# Image kernel for a Robin boundary

## Statement

A particle of mass $m$ moves on the half-line $x>0$ with Hamiltonian $H=(\hbar^2/2m)A$, where $A=-d^2/dx^2$. Its wave functions obey the Robin condition

$$\psi'(0)=\kappa\,\psi(0). \tag{1}$$

The constant $\kappa$ is a real inverse length, and the derivative is taken along $+x$, into the allowed region.

Define $K(x,x';a)=\langle x|e^{-aA}|x'\rangle$. For $a=i\hbar t/2m$ this is the propagator over a time $t$. For $a=\hbar^2/(2mk_BT)$ it is the unnormalised canonical density matrix at temperature $T$. On the whole line the corresponding free kernel is

$$K_0(u)=\frac{e^{-u^2/4a}}{\sqrt{4\pi a}}, \tag{2}$$

with the principal square root. The argument $a$ is suppressed from here on, and $u=x+x'$.

**Image formula.** For every real $\kappa$ and $\operatorname{Re}a>0$,

$$K(x,x')=K_0(x-x')+K_0(u)-2\kappa\int_0^\infty ds\,e^{-\kappa s}K_0(u+s). \tag{3}$$

The three terms represent the source at $x'$, a point image at $-x'$, and a line of images at $-x'-s$. In closed form,

$$K(x,x')=K_0(x-x')+K_0(u)-\kappa\,e^{\kappa u+\kappa^2a}\operatorname{erfc}\!\left(\frac{u}{2\sqrt a}+\kappa\sqrt a\right). \tag{4}$$

**Real time.** Equation (4) holds at real $t\neq0$ for either sign of $\kappa$, and (3) holds there for $\kappa>0$. For $\kappa<0$ the integral in (3) diverges at real time. An integral form valid for $\kappa<0$, both at real time and for $\operatorname{Re}a>0$, is

$$K(x,x')=K_0(x-x')+K_0(u)+2\kappa\int_0^\infty ds\,e^{\kappa s}K_0(u-s)+2|\kappa|\,e^{\kappa u+\kappa^2a}. \tag{5}$$

**Consequences.**

- An incident wave $e^{-ikx}$, $k>0$, is reflected into $r(k)e^{ikx}$, with
$$r(k)=\frac{ik+\kappa}{ik-\kappa}. \tag{6}$$
- For $\kappa<0$ there is one surface state, whose contribution is the last term of (5):
$$\chi(x)=\sqrt{2|\kappa|}\,e^{-|\kappa|x},\qquad E_s=-\frac{\hbar^2\kappa^2}{2m}. \tag{7}$$
- The kernel is the Neumann kernel $K_0(x-x')+K_0(u)$ at $\kappa=0$ and tends to the Dirichlet kernel $K_0(x-x')-K_0(u)$ as $\kappa\to+\infty$.
- For real $a>0$ the boundary adds to the partition function the term
$$Z_s\equiv\int_0^\infty dx\,[K(x,x)-K_0(0)]=\tfrac12e^{\kappa^2a}\operatorname{erfc}(\kappa\sqrt a)-\tfrac14. \tag{8}$$

## Proof

### Step 1. The evolution problem has a unique solution

Let $\phi$, $\psi$ and their second derivatives be square integrable, and let $\psi$ obey (1). Two integrations by parts give

$$\langle\phi|A\psi\rangle-\langle A\phi|\psi\rangle=[\kappa\phi(0)-\phi'(0)]^*\,\psi(0).$$

This vanishes for all such $\psi$ precisely when $\phi$ obeys (1) too, so $A$ is self-adjoint. One integration by parts gives

$$\langle\psi|A\psi\rangle=\|\psi'\|^2+\kappa|\psi(0)|^2=\|\psi'-\kappa\psi\|^2-\kappa^2\|\psi\|^2\ge-\kappa^2\|\psi\|^2, \tag{9}$$

where the second equality uses $\int_0^\infty(|\psi|^2)'dx=-|\psi(0)|^2$.

Take $a$ real and positive until Step 4. The function $\psi=e^{-aA}f$ solves $\partial_a\psi=\partial_x^2\psi$ with condition (1) and initial value $f$. If $w$ is the difference of two such solutions, (9) gives

$$\partial_a\|w\|^2=-2\langle w|Aw\rangle\le2\kappa^2\|w\|^2.$$

Thus $e^{-2\kappa^2a}\|w\|^2$ starts at zero and cannot increase, so $w=0$. It therefore suffices to construct a kernel that satisfies the boundary condition, the differential equation and the initial condition.

### Step 2. The boundary condition fixes the images

Try $K=K_0(x-x')+R(x+x')$. Since $K_0$ is even and its derivative is odd, condition (1) at $x=0$ becomes

$$R'(x')-\kappa R(x')=K_0'(x')+\kappa K_0(x')\qquad(x'>0).$$

On writing $R=K_0-2\kappa J$, this is satisfied if

$$J'(u)-\kappa J(u)=-K_0(u). \tag{10}$$

The integrating factor $e^{-\kappa u}$ yields the solution

$$J(u)=e^{\kappa u}\int_u^\infty dv\,e^{-\kappa v}K_0(v)=\int_0^\infty ds\,e^{-\kappa s}K_0(u+s). \tag{11}$$

The Gaussian makes the integral converge for either sign of $\kappa$. With this $J$ the trial kernel is (3).

To evaluate $J$, complete the square:

$$-\kappa s-\frac{(u+s)^2}{4a}=\kappa u+\kappa^2a-\frac{(s+u+2\kappa a)^2}{4a}.$$

Integration over $s>0$ and over the whole line gives, respectively,

$$J(u)=\tfrac12e^{\kappa u+\kappa^2a}\operatorname{erfc}z,\qquad z=\frac{u}{2\sqrt a}+\kappa\sqrt a, \tag{12}$$

$$\int_{-\infty}^\infty ds\,e^{-\kappa s}K_0(u+s)=e^{\kappa u+\kappa^2a}. \tag{13}$$

Equation (12) turns (3) into (4).

### Step 3. Differential equation and initial condition

Each term of (3) is a translate of $K_0$ or a superposition of translates, with weights independent of $a$. The Gaussian decay permits differentiation under the integral, so $\partial_aK=\partial_x^2K$.

Let $f$ be continuous and vanish outside a finite interval that begins at some $\delta>0$. As $a\to0^+$, the direct term $K_0(x-x')$ acting on $f$ reproduces $f$ in norm. For the line of images, the inequality $(u+s)^2\ge u^2+s^2$ for $u,s\ge0$, together with (13) at $u=0$, gives

$$0<J(u)\le e^{-u^2/4a}\,e^{\kappa^2a}. \tag{14}$$

On the support of $f$ one has $u\ge x+\delta$. By (2) and (14), both image terms acting on $f$ then tend to zero in norm. Such functions $f$ are dense, so Step 1 identifies (3) as the kernel of $e^{-aA}$ for real $a>0$.

### Step 4. Continuation to real time

Because $A$ is self-adjoint and bounded below, the spectral theorem makes $e^{-aA}$ analytic for $\operatorname{Re}a>0$ and strongly continuous up to the imaginary axis. Expressions (3) and (4) are also analytic for $\operatorname{Re}a>0$, so the identity theorem extends them to that half-plane. Expression (4) is continuous up to the imaginary axis for $a\ne0$, uniformly on bounded ranges of $x$ and $x'$. Its value at $a=i\hbar t/2m$ is therefore the propagator.

For $\operatorname{Re}a\ge0$ one has $|K_0|\le(4\pi|a|)^{-1/2}$, with equality at real time. If $\kappa>0$, the factor $e^{-\kappa s}$ allows the limit to be taken inside (3) by dominated convergence. If $\kappa<0$, the modulus of the real-time integrand grows exponentially and the integral diverges.

In that case, split (13) at $s=0$ while $\operatorname{Re}a>0$, and replace $s$ by $-s$ on the negative half:

$$J(u)=e^{\kappa u+\kappa^2a}-\int_0^\infty ds\,e^{\kappa s}K_0(u-s).$$

Multiplying by $-2\kappa=2|\kappa|$ gives (5). Its weight $e^{\kappa s}$ decays, so dominated convergence carries (5) to real time.

### Step 5. Reflection amplitude and surface state

For real $a>0$, insert the Fourier representation

$$K_0(u)=\int_{-\infty}^\infty\frac{dk}{2\pi}\,e^{-ak^2+iku}$$

into (3) for $\kappa>0$ and into (5) for $\kappa<0$. The double integrals converge absolutely, so the $s$ integral may be done first. The images multiply $e^{iku}$ by

$$1-2\kappa\int_0^\infty ds\,e^{-(\kappa-ik)s}=1-\frac{2\kappa}{\kappa-ik}\qquad(\kappa>0),$$

$$1+2\kappa\int_0^\infty ds\,e^{(\kappa-ik)s}=1-\frac{2\kappa}{\kappa-ik}\qquad(\kappa<0).$$

Both factors equal $r(k)$ of (6). For $\kappa=0$ the factor is $r=1$. Hence

$$K(x,x')=\int_{-\infty}^\infty\frac{dk}{2\pi}\,e^{-ak^2}\left[e^{ik(x-x')}+r(k)e^{iku}\right]+\Theta\,e^{\kappa^2a}\chi(x)\chi(x'),$$

where $\Theta=1$ for $\kappa<0$ and $\Theta=0$ otherwise. Equation (6) gives $r(-k)=r(k)^*$ and $|r|=1$. Combining $k$ with $-k$ then yields

$$K(x,x')=\int_0^\infty dk\,e^{-ak^2}\varphi_k(x)\varphi_k(x')^*+\Theta\,e^{\kappa^2a}\chi(x)\chi(x'), \tag{15}$$

$$\varphi_k(x)=\frac{e^{-ikx}+r(k)e^{ikx}}{\sqrt{2\pi}}.$$

The function $\varphi_k$ obeys (1), since $ik(r-1)=\kappa(1+r)$, and has energy $\hbar^2k^2/2m$. This identifies $r$ as the reflection amplitude.

For $\kappa<0$, the function $\chi$ is normalised, obeys (1), and satisfies $A\chi=-\kappa^2\chi$, which proves (7). At real time its factor $e^{\kappa^2a}$ is $e^{-iE_st/\hbar}$. Letting $a\to0^+$ in (15) gives the completeness relation, so there are no further bound states.

### Step 6. Neumann and Dirichlet limits

At $\kappa=0$ the last term of (4) vanishes, which leaves the Neumann kernel. Since $z^2=u^2/4a+\kappa u+\kappa^2a$, equation (12) can be written

$$2\kappa J(u)=\kappa\,e^{-u^2/4a}\,e^{z^2}\operatorname{erfc}z.$$

Let $\kappa\to+\infty$ at fixed $u$ and fixed $a\neq0$ with $\operatorname{Re}a\ge0$. Then $z/\kappa\to\sqrt a$ with $|\arg z|\le\pi/4$, and in this sector $e^{z^2}\operatorname{erfc}z\sim1/(\sqrt\pi\,z)$. Therefore

$$2\kappa J(u)\to\frac{e^{-u^2/4a}}{\sqrt{\pi a}}=2K_0(u).$$

The line of images becomes a point image of weight $-2$, so $R\to-K_0$, which gives the Dirichlet kernel.

### Step 7. The boundary term of the partition function

On the diagonal, $K(x,x)-K_0(0)=K_0(2x)-2\kappa J(2x)$. The first term integrates over $x>0$ to $1/4$, and the second to $-\kappa\int_0^\infty J\,du$. Integrating (10) over $u>0$, with $J(\infty)=0$ from (14), gives

$$\kappa\int_0^\infty J\,du=\tfrac12-J(0).$$

Thus $Z_s=J(0)-1/4$, which is (8) by (12).

## Illustration: a Tamm-type state at a Si/SiO₂ boundary

Model the conduction electrons of silicon, in $x>0$, by a single-band envelope function with a flat band edge at zero energy. Model the oxide as an impenetrable wall described by (1). The motion parallel to the wall is taken to separate, with $\kappa$ independent of the parallel momentum. The assumed parameters are a mass normal to the wall of 0.9 times the electron mass, and $\kappa=-1/\ell$ with $\ell$ = 1 nm. The results below belong to this model.

The state (7) is of Tamm type: the boundary binds it without any potential well in $x>0$. Its binding energy is $|E_s|$ = 42.3 meV, and its mean depth is $\int_0^\infty x\chi^2dx=\ell/2$ = 0.500 nm. With the compiled band gap of 1.12 eV (Wing 2021), the level at zero parallel momentum lies inside the gap, 1.08 eV above the valence-band edge.

Let the electrons be non-interacting and obey Boltzmann statistics at $T$ = 300 K, with an assumed bulk density $n_b$ = 10¹⁶ cm⁻³. The parallel motion contributes the same factor at every $x$, so the density is

$$n(x)=n_b\frac{K(x,x)}{K_0(0)}=n_b\lambda\,K(x,x),\qquad\lambda=\sqrt{4\pi a}.$$

Here $\lambda$ = 4.54 nm, and the dimensionless boundary parameter is $g=\kappa\sqrt a$ = −1.28. Equation (4) gives the density at the wall,

$$\frac{n(0)}{n_b}=2-2\sqrt\pi\,g\,e^{g^2}\operatorname{erfc}g.$$

By (15), the surface state contributes $2|\kappa|\lambda e^{g^2}$ to this ratio and $e^{g^2}$ to $Z_s$. The remainders come from the scattering states.

| Quantity | Total | Surface state | Scattering states |
|---|---|---|---|
| $n(0)/n_b$ | 47.0 | 46.7 | 0.359 |
| $Z_s$ | 4.71 | 5.14 | −0.431 |

The scattering states are depleted at the wall relative to the bulk, and their contribution to $Z_s$ is negative. The surface state outweighs this deficit, leaving an excess sheet density

$$N_s=\int_0^\infty[n(x)-n_b]\,dx=n_b\lambda Z_s$$

of 2.14 × 10¹⁰ cm⁻².

The density ratio $n(x)/n_b$ from (4) is plotted on a logarithmic scale against the distance from the wall, together with its two parts in (15), for $\ell$ = 1 nm and $T$ = 300 K. The surface state dominates at the wall and decays as $e^{-2x/\ell}$. The scattering states pass through a deep minimum near $x=\ell$, where the long-wavelength $\varphi_k$ have a node, and recover the bulk density within a distance of about $\lambda$.

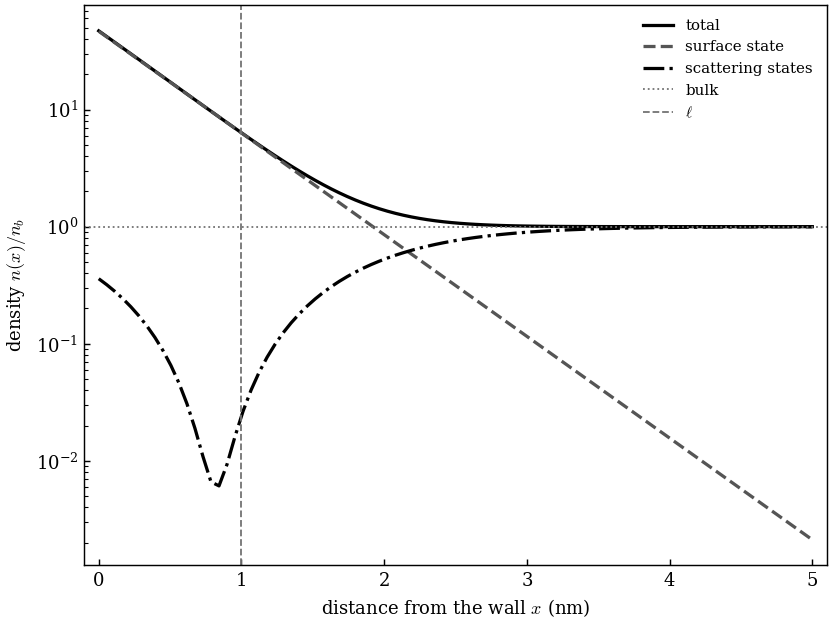

